# Atomic energies versus nuclear charge: the forgotten $\mu\,dN$ term

At fixed electron number, the slope of an atom's energy with respect to its nuclear charge is the potential that the electrons produce at the nucleus. The attempt in Section 2 takes that slope while the electron number changes as well, and **it is wrong**.

## 1. Premises

We use Hartree atomic units: energies in hartree ($E_h$ = 27.211 eV), lengths in bohr ($a_0$) and potentials in hartree per elementary charge. The electrons are nonrelativistic. The nucleus is a fixed point charge $Z$, treated as a continuous variable. For $N$ electrons,

$$\hat H=-\frac12\sum_i\nabla_i^2-Z\sum_i\frac1{r_i}+\sum_{i<j}\frac1{r_{ij}}. \tag{1}$$

We take the ground state to be normalizable and its energy $E$ to be differentiable in $Z$. The expectation values of the three terms are the kinetic energy $T$, the nuclear attraction $V_{ne}$ and the electron repulsion $V_{ee}$. The electrostatic potential of the electrons at the nucleus is $\Phi$:

$$\Phi=-\Big\langle\sum_i\frac1{r_i}\Big\rangle,\qquad V_{ne}=Z\Phi. \tag{2}$$

For a bound eigenstate with Coulomb forces, the virial theorem reads $2T+V_{ne}+V_{ee}=0$. Together with $E=T+V_{ne}+V_{ee}$ it gives

$$T=-E,\qquad V_{ee}=2E-Z\Phi. \tag{3}$$

The energy and the potential $\Phi$ therefore fix all three parts.

### Fractional electron number

Let $E_M(Z)$ be the ground-state energy for an integer number $M$ of electrons, so that $E_0=0$ and $E_1=-Z^2/2$. We define a system with $N=M+w$ electrons as a statistical mixture of the two neighbouring ground states:

$$E(Z,N)=(1-w)\,E_M(Z)+w\,E_{M+1}(Z),\qquad 0\le w\le1. \tag{4}$$

All expectation values are averaged with the same weights. Equations (2) and (3) are linear in these values, so they hold for the mixture too.

### A model of the two-electron ion

Measuring lengths in units of $1/Z$ turns (1) into $Z^2$ times the Hamiltonian of two hydrogen electrons with a repulsion $1/(Zr_{12})$. Perturbation theory in $1/Z$ then starts with $-Z^2$. The next term is $Z$ times the repulsion of two hydrogen 1s clouds, which is the radial density of one integrated against the potential of the other:

$$\int_0^\infty 4r^2e^{-2r}\left[\frac1r-\Big(1+\frac1r\Big)e^{-2r}\right]dr=\frac58 .$$

A constant and inverse powers of $Z$ follow. Our model keeps the constant and one inverse power:

$$E_2(Z)=-Z^2+\frac58Z-c+\frac bZ. \tag{5}$$

The energy needed to remove one electron is then

$$I(Z)=E_1-E_2=\frac{Z^2}{2}-\frac58Z+c-\frac bZ. \tag{6}$$

The critical charge $Z_c$ is the charge at which $I$ falls to zero. We assume $c$ = 0.1577 and $Z_c$ = 0.911 as the parameters of the model. The condition $I(Z_c)=0$ fixes $b=Z_c\,(Z_c^2/2-5Z_c/8+c)$ = 0.00299.

The slope $I'=Z-5/8+b/Z^2$ is positive for $Z\ge Z_c$, so the second electron is bound for $Z>Z_c$. The ion H⁻ is the case $Z=1$, with $E_2$ = -0.5297 and $I$ = 0.0297 hartree. All two-electron numbers below belong to this model, and values at $Z_c$ are limits from above.

## 2. The attempt (wrong)

A tilde marks each quantity obtained by the wrong method.

**Step A: follow the neutral atoms.** Neutral atoms lie on the line $N=Z$. Ions of a fixed net charge lie on a parallel line $N=Z+q$, where $q$ is the number of excess electrons. Write the energy along such a line as $\mathcal E(Z)=E(Z,Z+q)$. The charge $Z$ appears in one term of (1), and the derivative of that term has the expectation value $\Phi$. The attempt concludes that

$$\tilde\Phi=\frac{d\mathcal E}{dZ}\qquad\text{(wrong)}. \tag{W1}$$

**Step B: try it on Thomas–Fermi atoms.** In Thomas–Fermi theory the energy for $0<N\le Z$ is the minimum, over densities $n$ that integrate to $N$, of

$$C_F\int n^{5/3}d^3r-Z\int\frac nr\,d^3r+\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',$$

where $C_F$ is a positive constant. Substitute $n(\mathbf r)=Z^2f(Z^{1/3}\mathbf r)$. Each of the three terms acquires the factor $Z^{7/3}$, and $f$ integrates to $N/Z$. The minimum thus has the form

$$E_{\rm TF}(Z,N)=Z^{7/3}g(N/Z) \tag{7}$$

with a single function $g$. Along $N=Z$ the energy is $g(1)Z^{7/3}$, so (W1) gives $\tilde V_{ne}=\tfrac73E$, or $E=\tfrac37\tilde V_{ne}$. This agrees with the correct relation derived in Section 5, and the attempt takes the agreement as proof of (W1).

**Step C: apply it to the two-electron ion.** The line through the ion with nuclear charge $Z_0$ is $N=Z+2-Z_0$. Approach the ion from below, so that $N$ lies between 1 and 2. Equation (4) gives

$$\mathcal E(Z)=(Z_0-Z)\,E_1(Z)+(1-Z_0+Z)\,E_2(Z).$$

Differentiate, evaluate at $Z=Z_0$ and drop the subscript. With (3), the result is

$$\tilde\Phi=E_2'+E_2-E_1,\qquad \tilde V_{ee}=2E_2-Z\tilde\Phi\qquad\text{(wrong)}. \tag{W2}$$

**The wrong answer for H⁻** is $\tilde\Phi$ = -1.4077 and $\tilde V_{ee}$ = 0.3483 in atomic units.

## 3. The symptom

Adding up the parts cannot reveal the error. Because $\tilde V_{ee}$ was obtained from (3), the sum $T+\tilde V_{ne}+\tilde V_{ee}$ equals $E$ whatever value $\tilde\Phi$ has. A useful check needs independent information.

### One electron repels itself

The hydrogen atom lies on the neutral line at $Z=N=1$. Its 1s state has $\Phi=-1$, and with no electron pair it has $V_{ee}=0$. On the two sides of this point, (4) gives

$$\mathcal E(Z)=\begin{cases}-Z^3/2, & Z\le1,\\ (2-Z)\,E_1+(Z-1)\,E_2, & 1\le Z\le2.\end{cases}$$

The slope at $Z=1$ is $-3/2$ from the left and $-1-I(1)$ from the right. Insert these slopes in (W1) and (3), with $E=-1/2$:

| Method for hydrogen | Potential at the nucleus | Electron repulsion |
|---|---|---|
| (W1) from the left | $-3/2$ | $1/2$ |
| (W1) from the right | $-1-I(1)$ | $I(1)$ |
| 1s state | $-1$ | $0$ |

The method assigns two different potentials to one atom, and both imply that a single electron repels itself. The spurious repulsion is the ionization energy of H on the left and that of H⁻ on the right. An energy of electron transfer has entered the slope.

### The H⁻ answer breaks a variational bound

Use the ground state at charge $Z$ as a trial state at another charge $Z'$, with the same number of electrons. The two Hamiltonians differ by $-(Z'-Z)\sum_i1/r_i$, so the variational principle gives

$$E_M(Z')\le E_M(Z)+(Z'-Z)\,\Phi(Z). \tag{8}$$

Choosing $Z'=Z+\delta$ and then $Z'=Z-\delta$, with $\delta>0$, brackets the potential:

$$\frac{E_M(Z+\delta)-E_M(Z)}{\delta}\le\Phi\le\frac{E_M(Z)-E_M(Z-\delta)}{\delta}. \tag{9}$$

For H⁻ with $\delta$ = 0.01, the model energies confine $\Phi$ between -1.3880 and -1.3680. The wrong answer, -1.4077, lies below this interval. It contradicts the energies from which it was computed.

## 4. The faulty line

The fault is in (W1). The argument of Step A differentiates the Hamiltonian for a fixed number of electrons, but along $N=Z+q$ the electron number changes too. The full differential is

$$dE=\Big(\frac{\partial E}{\partial Z}\Big)_N dZ+\mu\,dN,\qquad \mu=\Big(\frac{\partial E}{\partial N}\Big)_Z ,$$

where $\mu$ is the chemical potential. On the line, $dN=dZ$, and therefore

$$\frac{d\mathcal E}{dZ}=\Big(\frac{\partial E}{\partial Z}\Big)_N+\mu. \tag{10}$$

Equation (W1) forgets the term $\mu\,dN$ and so counts it as part of the potential. For the mixture (4), $\mu=E_{M+1}-E_M$ between the integers $M$ and $M+1$. At an integer, $\mu$ must be taken on the same side as the slope. In (W2), the stray term $E_2-E_1=-I$ is this chemical potential, produced by differentiating the weights of the mixture.

## 5. The mended derivation

### Hold the electron number fixed

Let $\delta\to0$ in (9). Both bounds tend to the same derivative, which gives the Hellmann–Feynman theorem for the parameter $Z$. It carries over to (4) at fixed weights. With (2) and (3),

$$\boxed{\Phi=\Big(\frac{\partial E}{\partial Z}\Big)_N,\qquad V_{ne}=Z\Big(\frac{\partial E}{\partial Z}\Big)_N,\qquad V_{ee}=2E-Z\Big(\frac{\partial E}{\partial Z}\Big)_N.} \tag{11}$$

These relations hold for the Hamiltonian (1) with a normalizable ground state and a differentiable energy.

Inequality (8) now says that the energy curve lies on or below each of its tangents. Hence $E$ is concave in $Z$ at fixed $N$, and $\langle\sum_i1/r_i\rangle$ cannot decrease as $Z$ grows. The energy along the neutral line lacks this property, since its slope jumps upward at hydrogen.

Energies along a line of fixed net charge can still be used. By (10), the replacement for (W1) is

$$\Phi=\frac{d\mathcal E}{dZ}-\mu. \tag{12}$$

For hydrogen, $\mu=-1/2$ on the left and $\mu=-I(1)$ on the right. Both sides now give $\Phi=-1$ and $V_{ee}=0$.

### Why the Thomas–Fermi check passed

The Thomas–Fermi energy is stationary under density changes at fixed $N$. Its derivative at fixed $N$ therefore comes from the explicit $Z$ in the attraction term, and $V_{ne}=Z(\partial E/\partial Z)_N$ holds there too. Equation (7) gives $\mu=Z^{4/3}g'(N/Z)$ and

$$V_{ne}=\frac73E-\mu N. \tag{13}$$

Wherever the density is positive, the minimum satisfies

$$\frac53C_F\,n^{2/3}=U(r)+\mu,$$

where $U$ is the electrostatic potential of nucleus and electrons together. Take a spherical, neutral cloud whose density falls to zero at its outer edge, whether that edge is at a finite radius or at infinity. By Gauss's law $U$ also tends to zero there, which forces $\mu=0$.

For neutral Thomas–Fermi atoms, (13) thus reduces to $E=\tfrac37V_{ne}$. Step B tested the method at a point where the forgotten term is zero.

### The two-electron ion

Applying (11) to (5) gives

$$\Phi=-2Z+\frac58-\frac b{Z^2},\qquad V_{ee}=\frac58Z-2c+\frac{3b}{Z}. \tag{14}$$

The constant $c$ drops out of the potential, so the first three terms of the series give $\Phi=-2Z+5/8$ whatever its value. The curvature $E_2''=-2+2b/Z^3$ is negative for $Z\ge Z_c$, as concavity requires.

**The mended answer for H⁻** is $\Phi$ = -1.3780 and $V_{ee}$ = 0.3186 in atomic units. This potential lies inside the bracket (9).

## 6. The size of the error near the critical charge

Subtract (11) from (W2), using $\mu=-I$:

$$\tilde\Phi-\Phi=-I,\qquad \tilde V_{ne}-V_{ne}=-ZI,\qquad \tilde V_{ee}-V_{ee}=+ZI. \tag{15}$$

These differences do not depend on the form chosen for $E_2$. For a bound ion, the slip overstates the magnitudes of attraction and repulsion by the same amount. The model gives the following values in atomic units.

| $Z$ | $I$ | $\Phi$ | $\tilde\Phi$ (wrong) | $V_{ee}$ | $\tilde V_{ee}$ (wrong) | Error in $V_{ee}$ (%) |
|---|---|---|---|---|---|---|
| 0.911 ($Z_c$) | 0 | -1.2006 | -1.2006 | 0.2638 | 0.2638 | 0 |
| 0.92 | 0.0026 | -1.2185 | -1.2212 | 0.2694 | 0.2718 | 0.9 |
| 0.95 | 0.0120 | -1.2783 | -1.2904 | 0.2878 | 0.2992 | 4.0 |
| 1 (H⁻) | 0.0297 | -1.3780 | -1.4077 | 0.3186 | 0.3483 | 9.3 |
| 3 (Li⁺) | 2.7817 | -5.3753 | -8.1570 | 1.5626 | 9.9077 | 534 |

For H⁻ the potential is too negative by 0.808 V, or 2.2% of its magnitude. The repulsion is too large by 0.808 eV, or 9.3%. Its relative error is the larger one because the same absolute error falls on a smaller quantity.

To first order in the distance from the critical charge,

$$\tilde V_{ee}-V_{ee}\simeq Z_c\,I'(Z_c)\,(Z-Z_c),$$

with a coefficient $Z_cI'(Z_c)$ = 0.264 hartree. The error vanishes at $Z_c$, where removing the second electron costs no energy. A check at the critical charge would therefore pass for the same reason as Step B, namely $\mu=0$. For Li⁺, far from the threshold, the same method gives more than six times the model's repulsion.

The nuclear charge $Z$ runs upward from $Z_c$ = 0.911 in the figure, which compares the mended repulsion $V_{ee}$ with the wrong $\tilde V_{ee}$ for the two-electron model with $c$ = 0.1577. The curves meet at $Z_c$, where $\mu=0$, and then separate by $ZI$, which reaches 0.0297 hartree at H⁻. The third curve adds only the first-order error to $V_{ee}$; it follows the wrong result near the threshold and falls increasingly short of it as $Z$ grows.

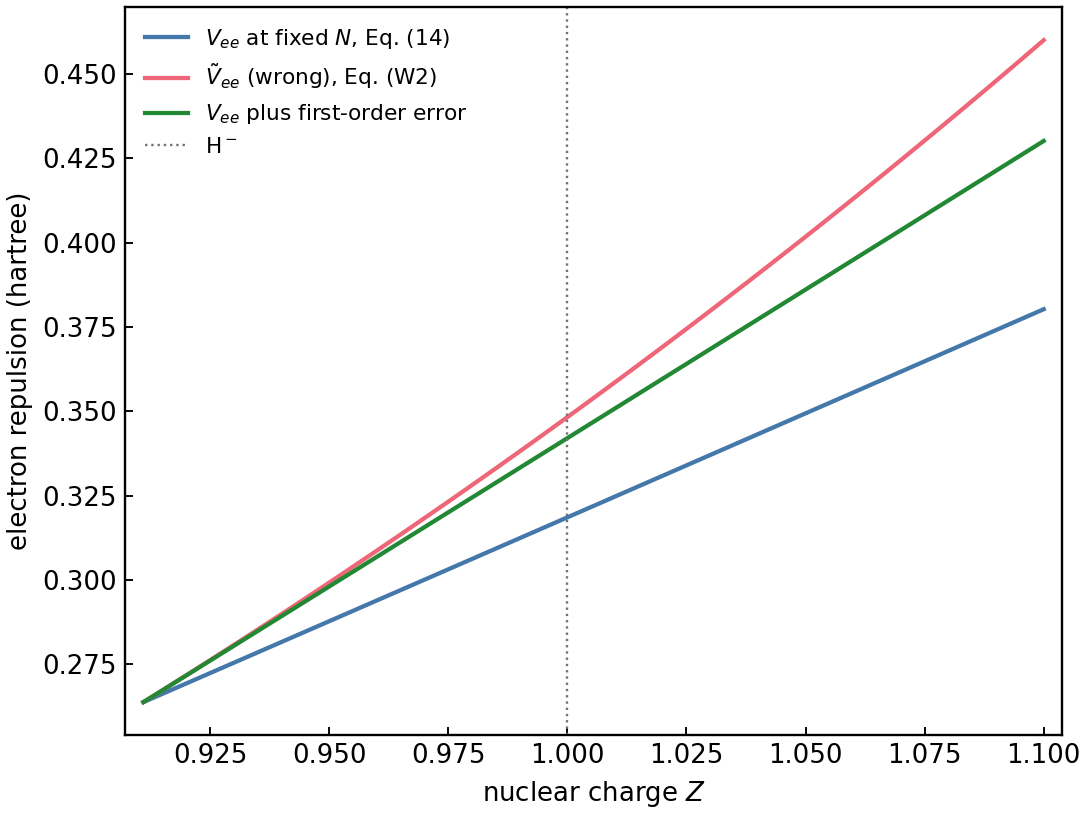

### The same error for a donor in a semiconductor

Take a model donor of unit charge in a single isotropic band, with an assumed effective mass $m^*$ = 0.3 $m_e$ and an assumed uniform relative permittivity $\varepsilon_r$ = 12. Its effective-mass Hamiltonian is (1) with $Z=1$, provided lengths are measured in $a_0\varepsilon_r m_e/m^*$ = 2.12 nm and energies in $E_h(m^*/m_e)/\varepsilon_r^2$ = 56.7 meV.

The H⁻ row then describes this donor with two bound electrons. Equation (14) gives a repulsion of 18.06 meV, whereas the wrong method gives 19.74 meV. By (15), the excess of 1.68 meV equals the whole binding energy of the donor's second electron.